HARMONIC RATE LAW FOR ION-ASSISTED CLEANING OF A NITRIDE DEPOSIT

Result

A silicon nitride deposit lies on a powered electrode in an NF₃/Ar plasma. F atoms fluorinate surface sites. Ions remove fluorinated sites and leave all others in place. The steady removal rate is then

R = Rn Ri/(Rn + Ri), or 1/R = 1/Rn + 1/Ri,

with the neutral-limited rate Rn = g JF/(s N) and the ion-limited rate Ri = Y Ji/N.

Spontaneous etching adds a separate term if it leaves the coverage of fluorinated sites unchanged. If it removes fluorinated sites, it adds to Ri inside the law. Both cases are derived below.

Conventions

• R is the speed at which the film surface recedes, counted positive.
• A unit is one Si atom with its share of nitrogen. N is the number of units per volume.
• σ is the number of surface sites per area. Each site shows one unit at a time.
• JF and Ji are the numbers of F atoms and ions that strike the surface per area and time.
• A site is ready when it holds the s F atoms needed for removal. Until then it is unready.
• g is the probability that an F atom striking an unready site is captured. Ready sites capture none.
• Y is the mean number of units removed per ion when all sites are ready.
• θ is the fraction of sites that are ready.

Model stoichiometry: Si₃N₄ + 12 F → 3 SiF₄ + 2 N₂. Twelve F atoms for three Si atoms give s = 4. The derivations keep s general.

Shared premises: the fluxes are steady and uniform. Removed units do not return. Removal of a ready site carries off its s F atoms and exposes a unit without fluorine. Ions release no F from unready sites. Spontaneous removal is absent until its own section.

ROUTE A: BALANCE OF THE COVERAGE

Method: write a rate equation for θ, solve it in time, and take the long-time limit.

Step 1. Gain. Unready sites cover the fraction 1 − θ of the surface. They capture g JF (1 − θ) F atoms per area and time. Let every s captured atoms complete one site, with no change in the fluorine stored in incomplete sites. Then g JF (1 − θ)/s sites per area and time become ready.

Step 2. Loss. An ion removes Yθ units on average, because a fraction θ of the sites can respond. The loss is Y Ji θ sites per area and time.

Step 3. Rate equation. The number of ready sites per area is σθ, so

σ dθ/dt = g JF (1 − θ)/s − Y Ji θ.

Divide by N and set ℓ = σ/N, the depth removed when each site loses one unit:

ℓ dθ/dt = Rn (1 − θ) − Ri θ = Rn − (Rn + Ri) θ.

Step 4. Solution. The equation is linear with constant coefficients. From a surface without fluorine, θ(0) = 0,

θ(t) = θ∞ [1 − exp(−t/τ)],
θ∞ = Rn/(Rn + Ri),
τ = ℓ/(Rn + Ri).

Any other starting value changes the factor in front of exp(−t/τ), and that term decays. The steady state is therefore unique and stable.

Step 5. Rate. Units leave at Y Ji θ per area and time. Division by N gives the recession speed Ri θ. In the steady state

R = Ri θ∞ = Rn Ri/(Rn + Ri).

This is the law.

Step 6. Depth removed from the start. Integrate Ri θ(t):

h(t) = R [t − τ (1 − exp(−t/τ))].

The bracket 1 − exp(−t/τ) lies between 0 and 1. The time to remove a depth d therefore lies between d/R and d/R + τ.

ROUTE B: MEAN CYCLE TIME OF ONE SITE

Method: follow one site through repeated removals and count completed cycles. No equation for θ is used.

Step 1. Events at one site. Let F atoms and ions arrive as independent Poisson processes. Let each capture or removal probability depend on the state of the site itself, and not on its neighbours or on earlier impacts. Captures at an unready site then form a Poisson process of rate λ. Removal of a ready site has a constant probability μ per time.

The rates follow from the definitions of g and Y. With all sites unready, the captures per area and time are σλ = g JF. With all sites ready, the removals per area and time are σμ = Y Ji. Hence

λ = g JF/σ, μ = Y Ji/σ.

The second relation also holds for Y > 1, when one ion removes several units, since it counts the mean removals per area.

Step 2. First phase of a cycle. A newly exposed unit holds no fluorine and must capture s atoms, with s a positive integer. The wait for each capture has the probability density λ exp(−λt), with mean

∫₀^∞ t λ exp(−λt) dt = 1/λ.

The mean of a sum is the sum of the means. The first phase lasts s/λ on average.

Step 3. Second phase. The site is now ready and waits for removal. The probability per time is constant, so the wait has the density μ exp(−μt) and the mean 1/μ. The mean cycle time is

⟨T⟩ = s/λ + 1/μ.

Step 4. From cycle time to rate. Removal exposes a fresh unit, and Poisson arrivals have no memory. The cycle durations T₁, T₂, … are therefore independent and equally distributed. Let Sₙ = T₁ + … + Tₙ, and let n cycles be complete at time t. Then Sₙ ≤ t < Sₙ₊₁, so

n/Sₙ₊₁ < n/t ≤ n/Sₙ.

By the strong law of large numbers, which applies because ⟨T⟩ is finite, Sₙ/n tends to ⟨T⟩. Both bounds tend to 1/⟨T⟩, and so does n/t. Each site loses 1/⟨T⟩ units per time.

Step 5. From one site to the film. There are σ sites per area and N units per volume:

R = (σ/N)/⟨T⟩ = (σ/N)/(s/λ + 1/μ).

Insert λ and μ:

R = 1/[s N/(g JF) + N/(Y Ji)] = 1/(1/Rn + 1/Ri).

This is the law again. The two reciprocal rates are the mean durations of the two phases, each divided by ℓ.

Step 6. Coverage recovered. The long-time fraction spent in the ready phase is

(1/μ)/(s/λ + 1/μ) = λ/(λ + sμ) = Rn/(Rn + Ri).

It equals θ∞ of route A, although it was found as a fraction of time and not as a fraction of area.

WHAT EACH ROUTE ASSUMES

Both routes use the shared premises, the capture rule at unready sites and the removal rule at ready sites.

Route A assumes in addition:
• The surface is described by area averages. Capture is proportional to 1 − θ and removal to θ.
• For the solution in time, the fluorine stored in incomplete sites does not change. The steady law does not need this premise: in a steady state stored fluorine is constant, and conservation of F gives g JF (1 − θ) = s Y Ji θ directly.
• It needs no statistics of single arrivals, and s may be an average that is not an integer.

Route B assumes in addition:
• Arrivals are Poisson processes, and the response of a site does not depend on its neighbours.
• s is an integer, and captures occur one at a time.
• The observation lasts for many cycles.
• It needs no averaged rate equation and no rule for how stored fluorine is pooled. Different sites need not be statistically independent of each other, because the mean count is taken site by site.

SPONTANEOUS ETCHING

Case 1: removal of ready sites without ions. Let a ready site also leave with probability ν per time, and take its s F atoms with it. Define Rt = νσ/N.

Route A: the loss term becomes (Ri + Rt) θ.
Route B: two competing constant probabilities give a ready phase of mean duration 1/(μ + ν).

Both give

R = Rn (Ri + Rt)/(Rn + Ri + Rt).

With the ions off, the rate is R₀ = Rn Rt/(Rn + Rt). Adding R₀ to the harmonic rate overstates the total by

Rn Ri Rt (2Rn + Ri + Rt)/[(Rn + Ri)(Rn + Rt)(Rn + Ri + Rt)],

which is positive. The two channels draw on the same ready sites.

Case 2: a channel that leaves θ unchanged. Let it remove units at speed Rs and contribute nothing to dθ/dt. The ion-driven part is still Ri θ∞, so

R = Rn Ri/(Rn + Ri) + Rs.

Here Rs is the value at the actual coverage.

CONSEQUENCES OF THE LAW

Limits. For Ri → ∞ at fixed Rn, R → Rn. For Rn → ∞ at fixed Ri, R → Ri. Since 1/R is the sum of two positive terms, R is below both Rn and Ri.

Sensitivities. Take the logarithm, ln R = ln Rn + ln Ri − ln(Rn + Ri), and differentiate:

∂ln R/∂ln Rn = Ri/(Rn + Ri) = 1 − θ∞,
∂ln R/∂ln Ri = Rn/(Rn + Ri) = θ∞.

The weights add to 1. To first order, small flux changes at fixed g, s, Y and N give

δR/R = (1 − θ∞) δJF/JF + θ∞ δJi/Ji.

A change of electrode bias that alters Y alone acts with the weight θ∞.

Fluorine use. The captured share of the F atoms that strike the surface is g (1 − θ∞). More ions lower θ∞ and raise this share towards g.

WORKED MODEL

Given conditions: F partial pressure p = 0.1 Pa, gas temperature T = 500 K, atomic mass m = 19 amu, ion current density j = 5 A/m², film thickness d = 500 nm. The ions are singly charged.

Assumed parameters of the model film: g = 0.05, Y = 1.2, s = 4, N = 4 × 10²² 1/cm³, σ = 10¹⁵ 1/cm². The results below belong to this model.

Fluxes. For an ideal gas with a Maxwell distribution at the surface, the flux is the density p/(kT) times the mean inward velocity component:

JF = [p/(kT)] √(kT/(2πm)) = p/√(2πmkT) = 2.70 × 10¹⁷ 1/(cm² s).

Here k is the Boltzmann constant. With the elementary charge e,

Ji = j/e = 3.12 × 10¹⁵ 1/(cm² s).

Rates:

Rn = 0.845 nm/s
Ri = 0.936 nm/s
R = 0.444 nm/s
θ∞ = 0.474

The coverage is below one half, so a small relative change in F flux has more effect than the same relative change in ion flux. An ion flux higher by 10 percent raises R by 4.74 percent to first order, and by 4.51 percent by the full law.

Clearing time. d/R = 1130 s and τ = 0.140 s. The start from a surface without fluorine adds less than one thousandth to the clearing time.

Fluorine use. The captured share of the arriving F atoms is 0.0263.

Ion flux scan at fixed JF, g and Y:

Ion flux / Ji | R in nm/s | θ∞
1/2 | 0.301 | 0.643
1 | 0.444 | 0.474
2 | 0.582 | 0.311
4 | 0.689 | 0.184

The rate rises towards Rn while the coverage falls.

Ion current density j is varied in the plot of R, Ri and Rn, with JF = 2.70 × 10¹⁷ 1/(cm² s), g = 0.05, Y = 1.2, s = 4 and N = 4 × 10²² 1/cm³ held fixed. R follows Ri at low j and levels off towards Rn at high j. The two limiting rates cross at j = 4.51 A/m², where R is half of either.

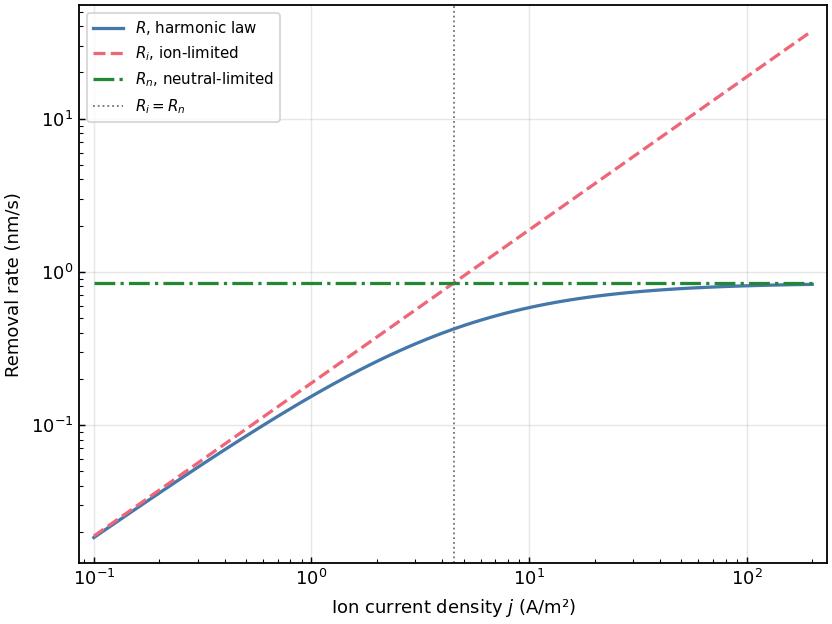

Spontaneous removal of ready sites. Take an assumed Rt = 0.2 nm/s. Case 1 gives R = 0.485 nm/s. Adding the ion-free rate R₀ = 0.162 nm/s to the harmonic rate would give 0.606 nm/s, which is too high for this mechanism.

PROBLEM: SEPARATE THE TWO LIMITS

At the F flux of the worked model, two made-up readings are given: Ra = 0.40 nm/s at ja = 5 A/m², and Rb = 0.55 nm/s at jb = 10 A/m². The values of s and N are those assumed above. Spontaneous etching is absent. Find g and Y.

Solution. Ri is proportional to j at fixed Y, so the law reads

1/R = A + B/j, with A = 1/Rn and B = e N/Y.

Subtract the two equations to remove A:

B = (1/Ra − 1/Rb)/(1/ja − 1/jb).

Multiply each equation by its j and subtract to remove B:

A = (jb/Rb − ja/Ra)/(jb − ja).

The neutral-limited rate is 1/A = 0.880 nm/s. The ion-limited rate at ja is ja/B = 0.733 nm/s. The parameters follow as

g = s N/(A JF) = 0.0521,
Y = e N/B = 0.940.

Inserted into the harmonic law, the two limiting rates return both readings.